KNUDSEN MINIMUM OF A LONG CAPILLARY LEAK: MARGIN COMMENTS

The result under comment. A single gas leaks through a long round capillary of radius a under a small pressure difference. Its conductance C, divided by the free-molecular conductance C_mol, is

C/C_mol = G(x) = A x + (1 + B x)/(1 + D x), x = a/λ,

with λ the mean free path at the mean pressure and A, B, D positive constants. If D − B > A, G has one minimum at x > 0, and it lies at

x* = [√((D − B)/A) − 1]/D.

If D − B ≤ A, there is no minimum at x > 0.

Comment 1, on "conductance"

The throughput Q is pressure times volume flow. For an ideal gas at temperature T, Q = kT times the number of molecules passing per second. In steady isothermal flow the number rate is the same at every cross-section, so Q is constant along the capillary. The conductance is C = Q/(p₁ − p₂), where p₁ and p₂ are the upstream and downstream pressures.

The premises are these: an ideal gas of one species fills the capillary and both ends; T is uniform; the walls reflect molecules diffusely; viscous flow is laminar with negligible inertia; the viscosity η does not depend on pressure; and the length L is taken in the limit a/L → 0, so that end regions drop out. The axis z points downstream. The mean thermal speed of molecules of mass m is v = √(8kT/(πm)).

Comment 2, on "C_mol"

In the free-molecular limit molecules fly from wall to wall without meeting each other. Let the wall at z emit as if it bordered a gas of density n(z), with n linear in z. A wall element receives equally weighted contributions from points at distances +ζ and −ζ along the axis. The linear deviations cancel, so it receives the flux n(z)v/4 that it emits. A linear profile is therefore a steady solution.

Now count molecules through a cross-section. A molecule moving at angle θ to the axis left the wall a distance s earlier, at z − s cos θ. It carries the density n(z) − s cos θ dn/dz. The constant part gives no net flow. The rest gives the number rate

J = −(dn/dz) (v/4π) ∫dS ∫dΩ s cos²θ.

Let q be the distance back to the wall projected on the cross-section. Then s = q/sin θ, and the sin θ in dΩ = sin θ dθ dφ cancels the denominator. The θ integral of cos²θ from 0 to π is π/2.

For the remaining integral of q, fix the direction φ and cut the disc into parallel chords at offset b from the centre. A chord has length ℓ = 2√(a² − b²), and q runs along it from 0 to ℓ, which contributes ℓ²/2 = 2(a² − b²). Integration over b from −a to a gives 8a³/3, and integration over φ gives 16πa³/3. Hence

J = −(dn/dz) (v/4π)(π/2)(16πa³/3) = −(2π/3) a³ v dn/dz.

Multiplication by kT turns n into p:

Q = −K dp/dz, K = (2π/3) a³ v, C_mol = K/L.

K contains no pressure. At fixed temperature and geometry, a minimum of C/C_mol is therefore a minimum of C itself.

Comment 3, on "A x"

In the viscous limit the force balance on a coaxial cylinder of radius r, with zero velocity at the wall, gives the axial velocity

u(r) = −(dp/dz)(a² − r²)/(4η).

Integration of 2πr u from 0 to a gives the volume flow −(πa⁴/8η) dp/dz, which is Poiseuille's law. Multiplication by the local pressure gives

Q = −(πa⁴p/8η) dp/dz.

The ratio of this coefficient to K is 3ap/(16ηv).

To express the ratio through λ, a convention is needed. Here λ is defined by η = ρvλ/2, with density ρ = mp/(kT). Since kT/m = πv²/8,

λ = 2ηkT/(mpv) = πηv/(4p).

Thus p/(ηv) = π/(4λ), and the viscous ratio becomes (3π/64)(a/λ). The coefficient A is 3π/64 in this convention. The same relation gives

x = a/λ = 4ap/(πηv),

so x is proportional to pressure, and scanning x means scanning pressure.

Comment 4, on "(1 + B x)/(1 + D x)"

This fraction is a premise, Knudsen's interpolation between the two limits. It is not derived from the two calculations above. Its content becomes visible after division:

(1 + Bx)/(1 + Dx) = B/D + (1 − B/D)/(1 + Dx).

Putting the right side over D(1 + Dx) gives the numerator B + BDx + D − B = D(1 + Bx), which confirms the identity. For D > B the fraction falls from 1 at x = 0 towards B/D at large x.

The minimum comes from this fall. A plain sum of the free-molecular and Poiseuille conductances would give 1 + Ax, which rises from the start and has no minimum.

Comment 5, on "a minimum exists if D − B > A"

Differentiate the divided form:

G′(x) = A − (D − B)/(1 + Dx)².

At x = 0 the slope is A − (D − B). The viscous term gains at the rate A, while the fraction loses at the initial rate D − B. The condition says that the loss is faster at the start.

Suppose D − B > A. Then G′(0) < 0. The subtracted term decreases steadily to zero as x grows, so G′ increases steadily to A > 0. It passes through zero once. G falls before that point and rises after it, so the point is the global minimum on x ≥ 0.

Suppose instead D − B ≤ A. If D − B is positive, then (D − B)/(1 + Dx)² < D − B ≤ A for every x > 0. If it is zero or negative, the subtracted term is not positive. In both cases G′ > 0 for x > 0, and the lowest value on x ≥ 0 is G(0) = 1, at the free-molecular end.

Comment 6, on "lies at"

Define S = √((D − B)/A), which exceeds 1 under the condition. Setting G′ = 0 gives (1 + Dx)² = S². Since 1 + Dx is positive, the positive root applies:

1 + Dx* = S, x* = (S − 1)/D.

The second derivative is G″(x) = 2D(D − B)/(1 + Dx)³. With D − B = AS² its value at the minimum is 2AD/S, which is positive.

Comment 7, on the depth

Insert x* into the divided form:

G* = A(S − 1)/D + B/D + (D − B)/(DS).

The last term equals AS/D, because D − B = AS². Therefore

G* = [B − A + 2AS]/D, with AS = √(A(D − B)).

Subtraction from 1 produces a perfect square:

1 − G* = [(D − B) + A − 2√(A(D − B))]/D = [√(D − B) − √A]²/D.

The depth vanishes when D − B = A, the same boundary that the slope at x = 0 gave.

Comment 8, on the width of the dip

The conductance returns to C_mol where G = 1 at x > 0. From the original fraction, 1 − (1 + Bx)/(1 + Dx) = (D − B)x/(1 + Dx). Equating this to Ax and dividing by x gives 1 + Dx = S², so

x_r = (S² − 1)/D = (S + 1)x*.

For 0 < x < x_r the conductance is below its free-molecular value. Above x_r it is larger.

Comment 9, on "mean free path"

Another convention may use λ′ = cλ with a constant c. Then x′ = x/c, and the same conductance curve requires A′ = cA, B′ = cB and D′ = cD. S is unchanged, so x*′ = x*/c and G* stays the same. The pressure at the minimum also stays the same. Coefficients and mean free path must therefore come from one convention.

Comment 10, on "at mean pressure"

Pressure varies along the capillary, so the interpolation is applied to each slice: Q = −K G(x) dp/dz. Integration over the length, with Q constant, gives

C/C_mol = G_av = [1/(x₁ − x₂)] ∫ G dx, from x₂ to x₁,

where x₁ and x₂ belong to the end pressures. Write x₁ = x_m + h and x₂ = x_m − h, with x_m at the mean pressure. The integral is

G_av = A x_m + B/D + (1 − B/D) ln[(1 + Dx₁)/(1 + Dx₂)]/(2Dh).

The linear term depends on the mean pressure alone. The fraction does not. A Taylor expansion of G about x_m loses its odd terms in the average and leaves

G_av = G(x_m) + h²G″(x_m)/6 + terms of order h⁴.

Using the mean pressure is thus correct through first order in the pressure difference. At x_m = x* the leading correction is h²AD/(3S).

For a fixed finite difference the minimum can also be located. The derivative of G_av with respect to x_m is [G(x₁) − G(x₂)]/(2h), so the minimum requires equal G at the two ends. The divided form turns this into (1 + Dx₁)(1 + Dx₂) = S², or (1 + Dx_m)² = S² + D²h². Hence

x_m = [√(S² + D²h²) − 1]/D.

The downstream pressure is non-negative if x_m ≥ h, which is equivalent to 2h ≤ x_r. As h → 0 the result returns to x*.

Comment 11, on a leak into vacuum

Let p₂ = 0. Then h = x_m, and the pressure difference changes together with the mean pressure. The average becomes

H(x_m) = A x_m + B/D + (1 − B/D) ln(1 + 2Dx_m)/(2Dx_m).

Equivalently, H(x_m) is the integral of G(2x_m s) over s from 0 to 1. For D > B, G is convex, so H is convex too. Its initial slope is G′(0) times the integral of 2s, which is G′(0) itself. Its slope at large x_m tends to A. The condition D − B > A therefore also gives one conductance minimum here.

With y = 2Dx_m, setting dH/dy = 0 gives its position:

ln(1 + y) − y/(1 + y) = y²/(2S²).

The leak rate behaves differently. From Q = C_mol ∫ G dp between 0 and p₁, the derivative dQ/dp₁ = C_mol G(x₁) is positive. Raising the supply pressure raises the leak into vacuum at every pressure, including those where the conductance falls.

Comment 12, on numbers: hydrogen through a pore in a weld

Take Knudsen's coefficients as assumed model parameters: A = 0.1472, B = 2.507, D = 3.095. The assumed A differs from 3π/64 by a relative amount of 4.2 × 10⁻⁴. The existence condition holds, since D − B = 0.588 exceeds A. The formulas give

S = 1.999, x* = 0.323, C/C_mol = 0.953.

The conductance dips by 4.74 percent and returns to C_mol at x_r = 0.968. For a leak into vacuum the minimum would lie at x_m = 0.276, with C/C_mol = 0.961.

C/C_mol is plotted against a/λ at the mean pressure, for a small pressure difference and for a leak into vacuum, with A = 0.1472, B = 2.507 and D = 3.095 held fixed. Both curves dip below the free-molecular value and then rise above it. The minimum for the leak into vacuum is shallower and lies at a smaller a/λ.

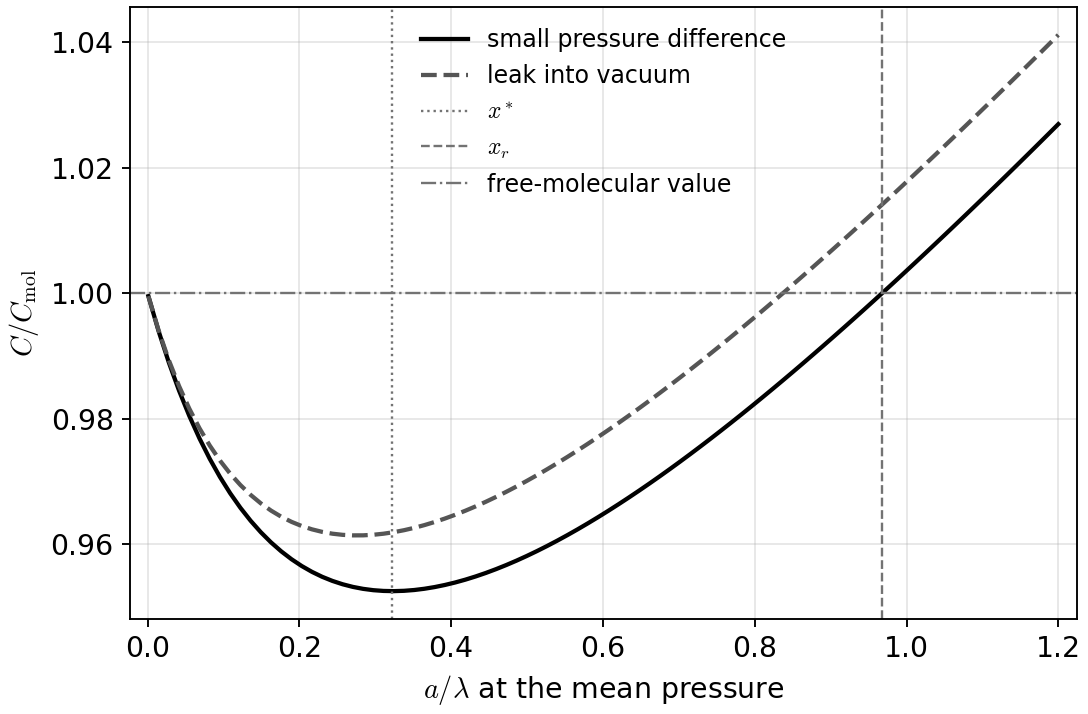

Model the weld defect as a straight round pore of diameter 500 nm, hence a = 250 nm, with an assumed length of 1 mm. The ratio L/a is 4000. Hydrogen is on both sides at 300 K. Its molecular mass is 2.016 amu, and its viscosity is assumed to be 9 × 10⁻⁶ Pa s. The pressures and flows below are results of this model.

The mean thermal speed is v = 1775 m/s. At the minimum, λ = a/x* = 775 nm, which is longer than the pore diameter. The mean pressure follows from Comment 3:

p* = πηv x*/(4a) = 1.62 × 10⁴ Pa.

The free-molecular conductance is C_mol = 2πa³v/(3L) = 5.81 × 10⁻¹⁴ m³/s. At the minimum C = 5.53 × 10⁻¹⁴ m³/s.

Let the end pressures differ by an assumed 2000 Pa, placed symmetrically about p*. The throughput is

Q = C(p₁ − p₂) = 1.11 × 10⁻¹⁰ Pa m³/s,

or Q/(kT) = 2.67 × 10¹⁰ molecules per second. Here h = x*(p₁ − p₂)/(2p*) = 0.0199, and the leading correction from Comment 10 adds 3.0 × 10⁻⁵ to C/C_mol. The dip of 0.0474 is larger than this correction, so at a mean pressure of p* the conductance stays below C_mol.

At the same pressure difference, C is back at C_mol when the mean pressure reaches about (S + 1)p* = 4.86 × 10⁴ Pa. Between zero and that pressure, a free-molecular estimate of this pore's conductance is too high, by the factor 1/G* = 1.050 at p*.